RESISTANCE-CHARGE PRODUCT OF A SUPERJUNCTION DRIFT REGION

Claim. For a charge-balanced drift region of length L with uniform n pillars and electron mobility μ along the pillars,

R Q = L²/μ = V²/(μ E_y²).

R: specific on-resistance of the drift region. Q: donor charge exposed by depleting the n pillars, per unit device area. V: blocked voltage. E_y: pitch-averaged vertical field. Pillar doping and pitch cancel at fixed μ.

1. GEOMETRY, CONVENTIONS, PREMISES

Axes. x runs across the pillars, y along them. The source-side plane is y = 0, the drain-side plane is y = L. Nothing varies along the third direction.

Cell. One n pillar of width w_n and one p pillar of width w_p repeat with pitch p = w_n + w_p. Donor density N_D in the n pillar, acceptor density N_A in the p pillar. The elementary charge is q > 0.

Area. "Per area" means per unit area of the whole cell, p pillars included. R then has the unit Ω cm², Q the unit C/cm², and R Q the unit V s.

Premises:

(a) Charge balance: N_D w_n = N_A w_p.
(b) All dopants are ionised. A neutral n pillar holds N_D electrons per volume.
(c) On state: electrons carry the current, in the n pillars and along y. The junctions are not forward biased, so the p pillars carry no current.
(d) On state: the junction depletion layers have zero width. Section 6 drops this premise.
(e) μ is one constant, independent of field, position and doping.
(f) Off state: both pillars are fully depleted, and the planes y = 0 and y = L are equipotentials.
(g) The permittivity ε is one scalar constant.

R covers the drift region between the two planes. Channel, contacts and substrate are outside it.

2. ON STATE: THE RESISTANCE

Apply a small voltage U between the ends of the n pillars. The pillar is uniform along y, so the driving field is U/L.

Current density inside the n pillar:

J_n = q μ N_D U/L.

The current fills the width w_n out of each pitch p. Averaged over the cell:

J = J_n w_n/p = q μ N_D w_n U/(p L).

The specific on-resistance is the voltage over the cell-averaged current density:

R = U/J = p L/(q μ N_D w_n).    (1)

3. OFF STATE: THE CHARGE

Full depletion removes every electron from the n pillar. Each cell then exposes the donor charge q N_D w_n L per unit length in the third direction. The cell area per unit length in that direction is p. Hence

Q = q N_D w_n L/p.    (2)

Sign convention: Q counts the donor charge alone. By (a) the acceptor charge per area is −q N_A w_p L/p = −Q, and the net charge is zero. Adding the two magnitudes would give 2Q and would double the product.

4. THE PRODUCT

Multiply (1) by (2):

R Q = [p L/(q μ N_D w_n)] · [q N_D w_n L/p].

The factors p, q, N_D and w_n each occur once above and once below the line. What remains is

R Q = L²/μ.    (3)

Reason for the cancellation: define the pitch-averaged donor density n̄ = N_D w_n/p. Then R = L/(q μ n̄) and Q = q n̄ L. Doping and pitch enter both quantities through n̄, once inversely and once directly.

Check by transit time. In the on state the n pillars hold mobile charge of magnitude Q per area, and the current density is J = U/R. The time to pass this charge once is

t = Q/J = R Q/U.

An electron drifts at speed μU/L and crosses the length L in t = L²/(μU). Equating the two times gives R Q = L²/μ, in agreement with (3).

5. THE VOLTAGE FORM

Needed: a link between L and V. Let φ(x, y) be the off-state potential, with φ = 0 at y = 0 and φ = V at y = L. V is the whole potential difference across the drift region.

Poisson's equation in the depleted pillars:

∂²φ/∂x² + ∂²φ/∂y² = −ρ(x)/ε,

with ρ = +q N_D in the n pillar and ρ = −q N_A in the p pillar.

Average over one pitch. The first term becomes

(1/p) [∂φ/∂x at x = p, minus ∂φ/∂x at x = 0] = 0,

because φ is periodic in x. The right side becomes

−(q/(ε p)) (N_D w_n − N_A w_p) = 0,

by (a). With φ̄(y) the pitch average of φ, this leaves

d²φ̄/dy² = 0.

So φ̄ is linear in y. The end planes are equipotentials, so φ̄(0) = 0 and φ̄(L) = V. Therefore

φ̄ = V y/L.

The pitch-averaged vertical field points from drain to source and has the same magnitude at every depth:

E_y = V/L.    (4)

Insert L = V/E_y in (3):

R Q = V²/(μ E_y²).    (5)

Reading of (5): E_y is a pitch average, and the local field also contains components that average to zero. At fixed L the product does not depend on V. At fixed E_y a higher V requires a longer region, and the product grows as V².

6. LATERAL DEPLETION, ON AND OFF

Model: the neutral cores of adjacent n and p pillars are equipotentials that differ by a junction potential V_j, and the field between them points along x. V_j is the reverse bias plus the built-in potential V_bi.

Let a strip of thickness d be depleted on each side of the n pillar, and a strip of thickness d_p on each side of the p pillar. The field is zero at the edge of a neutral core. At distance s from the core edge into the n strip, Gauss's law gives the field q N_D s/ε.

Matching the two sides at the junction:

N_D d = N_A d_p.

With (a), d_p = d w_p/w_n. Both pillars therefore reach full depletion together, at d = w_n/2.

Integrate the field across both strips:

V_j = q N_D d²/(2ε) + q N_A d_p²/(2ε).

Substitute N_A = N_D w_n/w_p and d_p = d w_p/w_n:

V_j = (q N_D d²/(2ε)) (1 + w_p/w_n) = q N_D d² p/(2ε w_n).    (6)

Full depletion. Set d = w_n/2:

V_dep = q N_D w_n p/(8ε).    (7)

The reverse bias needed is V_dep − V_bi.

On-state depletion. Now drop premise (d). At small U the junction potential is V_bi at every depth. For V_bi < V_dep, dividing (6) by (7) gives

(2d/w_n)² = V_bi/V_dep.

The conducting fraction of the pillar width is

f = 1 − 2d/w_n = 1 − √(V_bi/V_dep).    (8)

The conducting width is f w_n, so the resistance becomes

R_f = R/f.

Two charges now have to be kept apart:

• All donor charge of the depleted pillar is Q. Then R_f Q = L²/(μ f).
• Donor charge newly exposed between the on state and the off state is fQ. Then R_f (fQ) = L²/μ.

The second product keeps the form (3), because the electrons that conduct are the electrons that are removed. The first depends on doping and pitch through f. Under premise (d), f = 1 and the two products coincide.

7. DOPING THAT VARIES WITH DEPTH

Let N_D depend on y at fixed widths, with N_A following so that (a) holds at each depth. Use premise (d) again. The current density is the conductivity times the gradient of the electrochemical potential expressed in volts. Slices in series then add:

R = (1/(q μ)) ∫₀ᴸ dy/n̄(y),   Q = q ∫₀ᴸ n̄(y) dy.

Write the product as a double integral:

R Q = (1/μ) ∫₀ᴸ∫₀ᴸ [n̄(y)/n̄(y′)] dy dy′.

Exchanging the names y and y′ leaves the integral unchanged. Take half the sum of the two versions:

R Q = (1/(2μ)) ∫₀ᴸ∫₀ᴸ [r + 1/r] dy dy′,   r = n̄(y)/n̄(y′).

For r > 0, r + 1/r − 2 = (r − 1)²/r ≥ 0. Hence

R Q ≥ L²/μ.    (9)

For a continuous profile, equality requires r = 1 for every pair of depths, which means constant n̄. Uniform pillars give the smallest product at given L and μ.

Linear profile: n̄ = n₀[1 + a(2y/L − 1)] with 0 < a < 1. The two integrals are

∫₀ᴸ n̄ dy = n₀L,
∫₀ᴸ dy/n̄ = (L/(2a n₀)) ln[(1 + a)/(1 − a)] = (L/n₀) artanh(a)/a.

So R Q = (L²/μ) artanh(a)/a.

8. DONOR CHARGE AND DRAIN-TERMINAL CHARGE

Q is the donor charge of the depleted n pillars. The charge that the circuit supplies to the drain also includes the surface charge on the plane y = L.

Start from neutral uniform pillars at zero bias, with built-in potentials set to zero. During turn-off the electrons leave through the drain and the holes through the source, without generation or recombination.

The n pillars go from net charge zero to +Q per area. By (4), the drain plane acquires the pitch-averaged surface charge εE_y. Charge conservation for drain plane plus n pillars gives

Q_D = Q + εE_y.    (10)

Check with the Shockley–Ramo theorem for parallel planes and constant ε. An electron moved from y to L draws the charge q(L − y)/L into the drain. A hole moved from y to 0 draws q y/L. By (a), the cell contains n̄ electrons and n̄ holes per averaged volume. Their total is

q n̄ ∫₀ᴸ [(L − y)/L + y/L] dy = q n̄ L = Q.

The applied voltage adds the parallel-plane charge εV/L = εE_y. The sum is (10).

Multiplying (10) by R:

R Q_D = L²/μ + R εE_y.

The added term contains R and therefore retains n̄. The cancellation of doping and pitch belongs to the donor charge Q.

9. NUMERICAL ILLUSTRATION: 1200 V 4H-SiC SUPERJUNCTION

Given: L = 7 μm and V = 1200 V across the drift region.

Assumed model parameters: μ = 800 cm²/(V s) along the pillars, relative permittivity 10, and V_bi = 3 V. The results below are those of this model.

Vertical field from (4):

E_y = V/L = 1.71 × 10⁶ V/cm.

Product from (3):

R Q = L²/μ = 6.13 × 10⁻¹⁰ V s.

The voltage form (5) gives V²/(μE_y²) = 6.13 × 10⁻¹⁰ V s.

Two assumed pillar designs show the cancellation.

Design A
N_D = 5 × 10¹⁶ cm⁻³, w_n = 1.5 μm, w_p = 1.5 μm
Balance: N_A = 5.00 × 10¹⁶ cm⁻³
(1): R = 2.18 × 10⁻⁴ Ω cm²
(2): Q = 2.80 × 10⁻⁶ C/cm²
R Q = 6.13 × 10⁻¹⁰ V s

Design B
N_D = 8 × 10¹⁶ cm⁻³, w_n = 0.8 μm, w_p = 1.2 μm
Balance: N_A = 5.33 × 10¹⁶ cm⁻³
(1): R = 1.71 × 10⁻⁴ Ω cm²
(2): Q = 3.59 × 10⁻⁶ C/cm²
R Q = 6.13 × 10⁻¹⁰ V s

Design B has the lower resistance and the larger charge. The product is the same.

Full depletion. Equation (7) gives V_dep = 50.9 V for A and 29.0 V for B. Both lie below the blocked voltage, so the lateral model is consistent with premise (f).

On-state depletion. Equation (8) gives f = 0.757 for A and 0.678 for B. The resistances rise to R_f = 2.88 × 10⁻⁴ Ω cm² and 2.52 × 10⁻⁴ Ω cm². With all donor charge counted, the products become 8.09 × 10⁻¹⁰ V s and 9.03 × 10⁻¹⁰ V s. With the newly exposed charge fQ counted, both return to 6.13 × 10⁻¹⁰ V s.

The product R_f Q falls towards L²/μ as the doping rises, and at equal doping it is larger for the narrower pillars of design B. It is plotted against N_D for the pillar widths of both designs, with N_A following from charge balance. Held fixed are L = 7 μm, μ = 800 cm²/(V s), V_bi = 3 V and the relative permittivity 10.

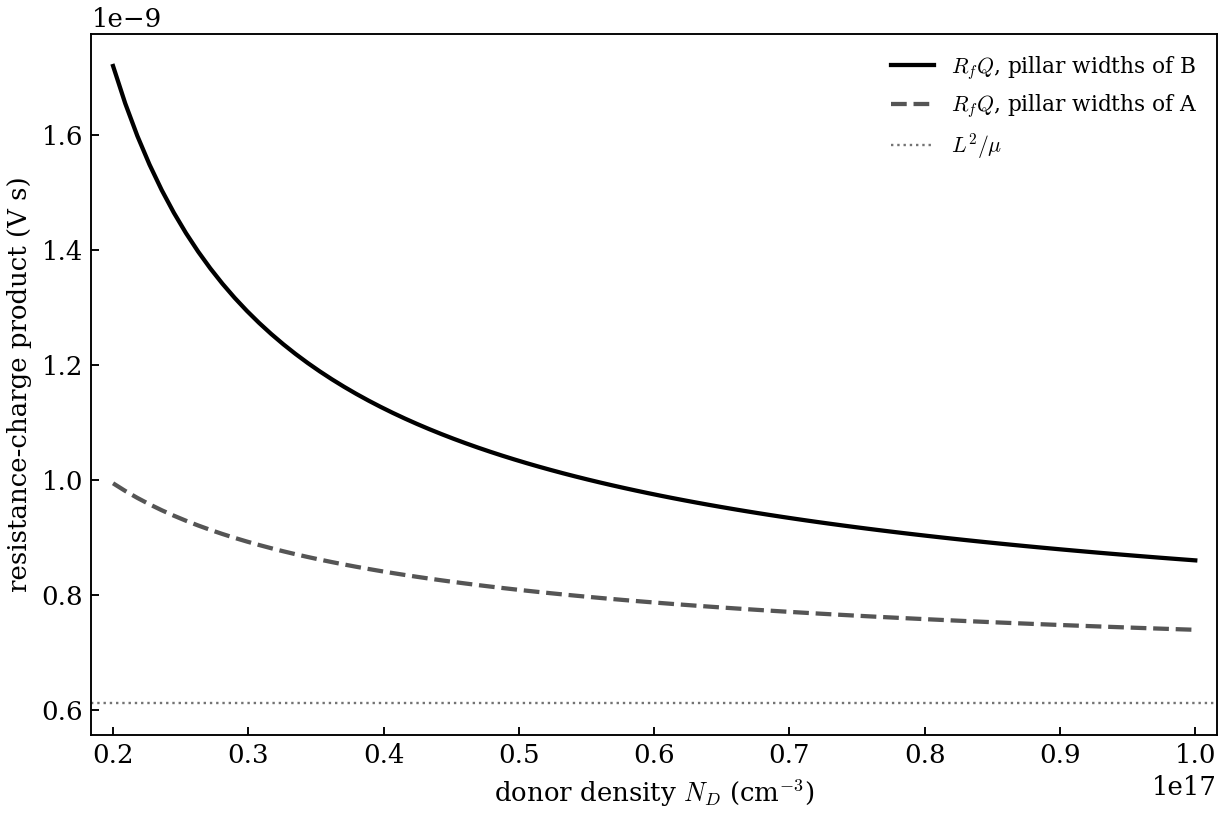

Graded doping. With premise (d) restored, a linear profile of assumed grading a = 0.5 multiplies L²/μ by 1.10.

Terminal charge. The plane charge is εE_y = 1.52 × 10⁻⁶ C/cm². By (10), the drain-terminal charge of uniformly doped design A is Q_D = 4.32 × 10⁻⁶ C/cm², and that of design B is 5.11 × 10⁻⁶ C/cm².

Result for the uniform pillars under premises (a) to (g): R Q = 6.13 × 10⁻¹⁰ V s for both designs.